# Stress splitting of the $T_2$ Si–H stretch of VH$_4$ in silicon

## Problem

I model VH$_4$ as a silicon vacancy whose four neighbours each carry one identical H atom, with full $T_d$ symmetry. The four bond stretches form an $A_1$ mode and a threefold $T_2$ mode. I follow the one-quantum $T_2$ absorption line under stress.

Conventions: $x,y,z$ are the cubic axes. The stress tensor $s_{ij}$ is positive for compression, and $s$ is the magnitude of a uniaxial compression. Shifts $\Delta$ are wavenumbers measured from the unstressed line, and $\parallel,\perp$ give the direction of the light's electric field relative to the stress axis.

The readings are made up for this model centre, at $s$ = 0.5 GPa:

| stress axis | $\Delta_\parallel$ (cm$^{-1}$) | $\Delta_\perp$ (cm$^{-1}$) |
|---|---|---|
| [100] | 1.4 | 0.2 |
| [111] | −0.8 | 1.3 |

I want:

- (a) the coefficients that describe the linear stress response;
- (b) the shift per unit hydrostatic pressure;
- (c) the lines and their polarisations for 0.4 GPa along [110], and which of them appear for light travelling along [001];
- (d) the shifts in a (001) silicon film stretched equally along $x$ and $y$ by 0.2 %, with its (001) surface free of stress.

For (d) I use the compiled elastic constants of Si, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated).

## Solution

### The stress matrix

I assume that the stress is weak enough for first-order perturbation theory within the triplet. Let $|x\rangle,|y\rangle,|z\rangle$ be the real one-quantum states, which transform like the coordinates, and $|0\rangle$ the ground state. If $W$ is the real potential term linear in stress, the wavenumber shifts are the eigenvalues of

$$V_{ij}=\frac{\langle i|W|j\rangle-\delta_{ij}\langle 0|W|0\rangle}{hc}.$$

This matrix is real and symmetric. Symmetry fixes its form:

- The twofold rotation about $x$ reverses $s_{xy}$ and $s_{xz}$ but leaves $V_{xx}$ alone. The one about $y$ reverses $s_{yz}$ and also leaves $V_{xx}$ alone. So $V_{xx}$ contains no shear stress.
- The mirror that exchanges $y$ and $z$ gives $s_{yy}$ and $s_{zz}$ equal weight in $V_{xx}$.
- $V_{xy}$ changes sign under the twofold rotations about $x$ and about $y$. Of the six stress components, $s_{xy}$ alone does the same.
- The threefold rotation about [111] carries the same coefficients to the other elements.

Three coefficients remain:

$$V_{xx}=A(s_{xx}+s_{yy}+s_{zz})+B(2s_{xx}-s_{yy}-s_{zz}),\qquad V_{xy}=C\,s_{xy},$$

and cyclic permutations. Centres on the two sublattices of silicon are related by inversion, which changes neither $s_{ij}$ nor $V_{ij}$, so both kinds share $A$, $B$ and $C$.

### The three stress axes

For compression along a unit vector $\mathbf n$, $s_{ij}=s\,n_in_j$.

**[100].** Here $s_{xx}=s$ is the one nonzero component, and $V$ is diagonal with $V_{xx}=(A+2B)s$ and $V_{yy}=V_{zz}=(A-B)s$.

**[111].** Every $s_{ij}$ equals $s/3$. The $B$ term cancels, each diagonal element is $As$, and each off-diagonal element is $Cs/3$. The vector $(1,1,1)$ has eigenvalue $(A+\frac{2}{3}C)s$, and the two vectors perpendicular to it have $(A-C/3)s$.

**[110].** Now $s_{xx}=s_{yy}=s_{xy}=s/2$. This gives $V_{zz}=(A-B)s$, $V_{xx}=V_{yy}=(A+B/2)s$ and $V_{xy}=Cs/2$. The $xy$ block has eigenvectors $(1,\pm1,0)$ with eigenvalues $(A+B/2\pm C/2)s$.

In $T_d$ the transition dipole from $|0\rangle$ to $|j\rangle$ points along axis $j$, with the same magnitude for all three. To zeroth order in stress, a state with unit eigenvector $\mathbf v$ therefore absorbs light of field direction $\mathbf e$ in proportion to $(\mathbf e\cdot\mathbf v)^2$:

| stress | shift per unit stress | degeneracy | dipole |
|---|---|---|---|
| [100] | $A+2B$ | 1 | along [100] |
| [100] | $A-B$ | 2 | perpendicular to [100] |
| [111] | $A+\frac{2}{3}C$ | 1 | along [111] |
| [111] | $A-C/3$ | 2 | perpendicular to [111] |
| [110] | $A-B$ | 1 | along [001] |
| [110] | $A+B/2+C/2$ | 1 | along [110] |
| [110] | $A+B/2-C/2$ | 1 | along $[1\bar10]$ |

The mean shift, weighted by degeneracy, is one third of the trace of $V$. The $B$ terms cancel in the trace, so the mean is $As$ for every direction of $\mathbf n$.

### (a) Coefficients

The [100] readings give

$$A=\frac{1}{3}\,\frac{\Delta_\parallel+2\Delta_\perp}{s},\qquad B=\frac{1}{3}\,\frac{\Delta_\parallel-\Delta_\perp}{s}.$$

$A$ = 1.20 cm$^{-1}$/GPa

$B$ = 0.800 cm$^{-1}$/GPa

For [111] the difference of the two shifts is $Cs$:

$C$ = [(−0.8 cm$^{-1}$) − (1.3 cm$^{-1}$)] / (0.5 GPa) = −4.20 cm$^{-1}$/GPa

Four readings determine three coefficients, so one check is left. The mean shift from the [111] pair gives $A$ = 1.20 cm$^{-1}$/GPa, in agreement with the [100] pair.

### (b) Hydrostatic pressure

For pressure $p$, $s_{ij}=p\,\delta_{ij}$. The trace is $3p$, the $B$ and $C$ terms vanish, and the unsplit line moves by $3Ap$. The hydrostatic coefficient is

3.60 cm$^{-1}$/GPa.

The mean shift per unit uniaxial stress is thus one third of the hydrostatic coefficient.

### (c) Compression along [110]

With $s$ = 0.4 GPa I get three lines:

- dipole along [001]: $(A-B)s$ = 0.160 cm$^{-1}$;
- dipole along [110]: $(A+B/2+C/2)s$ = −0.200 cm$^{-1}$;
- dipole along $[1\bar10]$: $(A+B/2-C/2)s$ = 1.48 cm$^{-1}$.

Light travelling along [001] has no field component along $z$, so the first line is absent. The other two appear, one in each polarisation. Their separation is $|C|s$ = 1.68 cm$^{-1}$, which contains neither $A$ nor $B$.

The splitting for compression along [110] is the right-hand end of the plot, which shows the eigenvalues of $V$ as the stress axis turns from [100] to [110] in the (001) plane, with $s$ fixed at 0.4 GPa and the coefficients from (a). The line with its dipole along [001] stays put, while the lower in-plane line separates from it and the upper one rises. The separation of the two in-plane lines grows from 0.960 cm$^{-1}$ at [100] to 1.68 cm$^{-1}$ at [110].

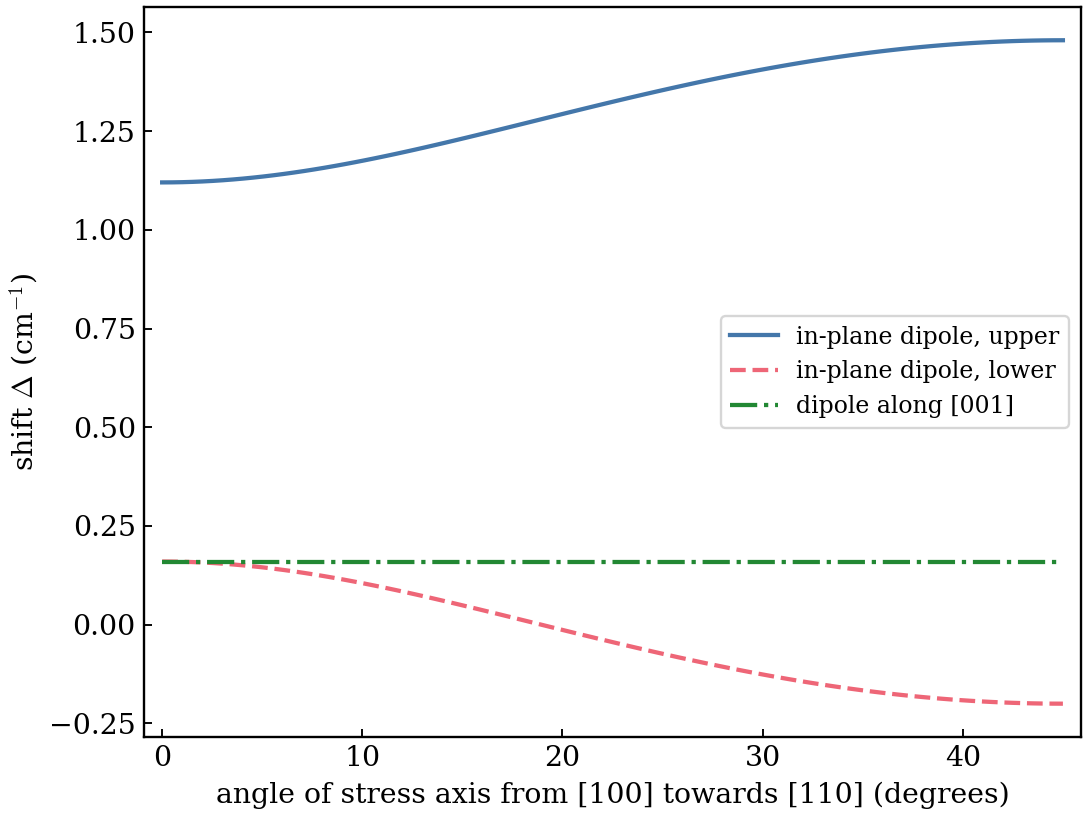

### (d) Stretched (001) film

I assume that the film obeys linear elasticity with the listed constants and that its centres have the coefficients from (a). Let $\epsilon$ be the in-plane extension and $\epsilon_{zz}$ the strain along the normal. The free surface requires

$$2C_{12}\epsilon+C_{11}\epsilon_{zz}=0,\qquad \epsilon_{zz}=-\frac{2C_{12}}{C_{11}}\epsilon.$$

The in-plane tension is then

$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\epsilon.$$

The bracket equals 180 GPa, so $\sigma$ = 180 GPa × 0.2 % = 0.360 GPa.

Tension is negative in my convention: $s_{xx}=s_{yy}=-\sigma$ and $s_{zz}=0$. The stress matrix is diagonal, with

$$V_{xx}=V_{yy}=-2(A+B/2)\sigma,\qquad V_{zz}=-2(A-B)\sigma.$$

The doublet with in-plane dipoles shifts by −1.15 cm$^{-1}$, and the singlet with its dipole along the normal by −0.288 cm$^{-1}$. At normal incidence the field lies in the plane, so I see a single line, the doublet.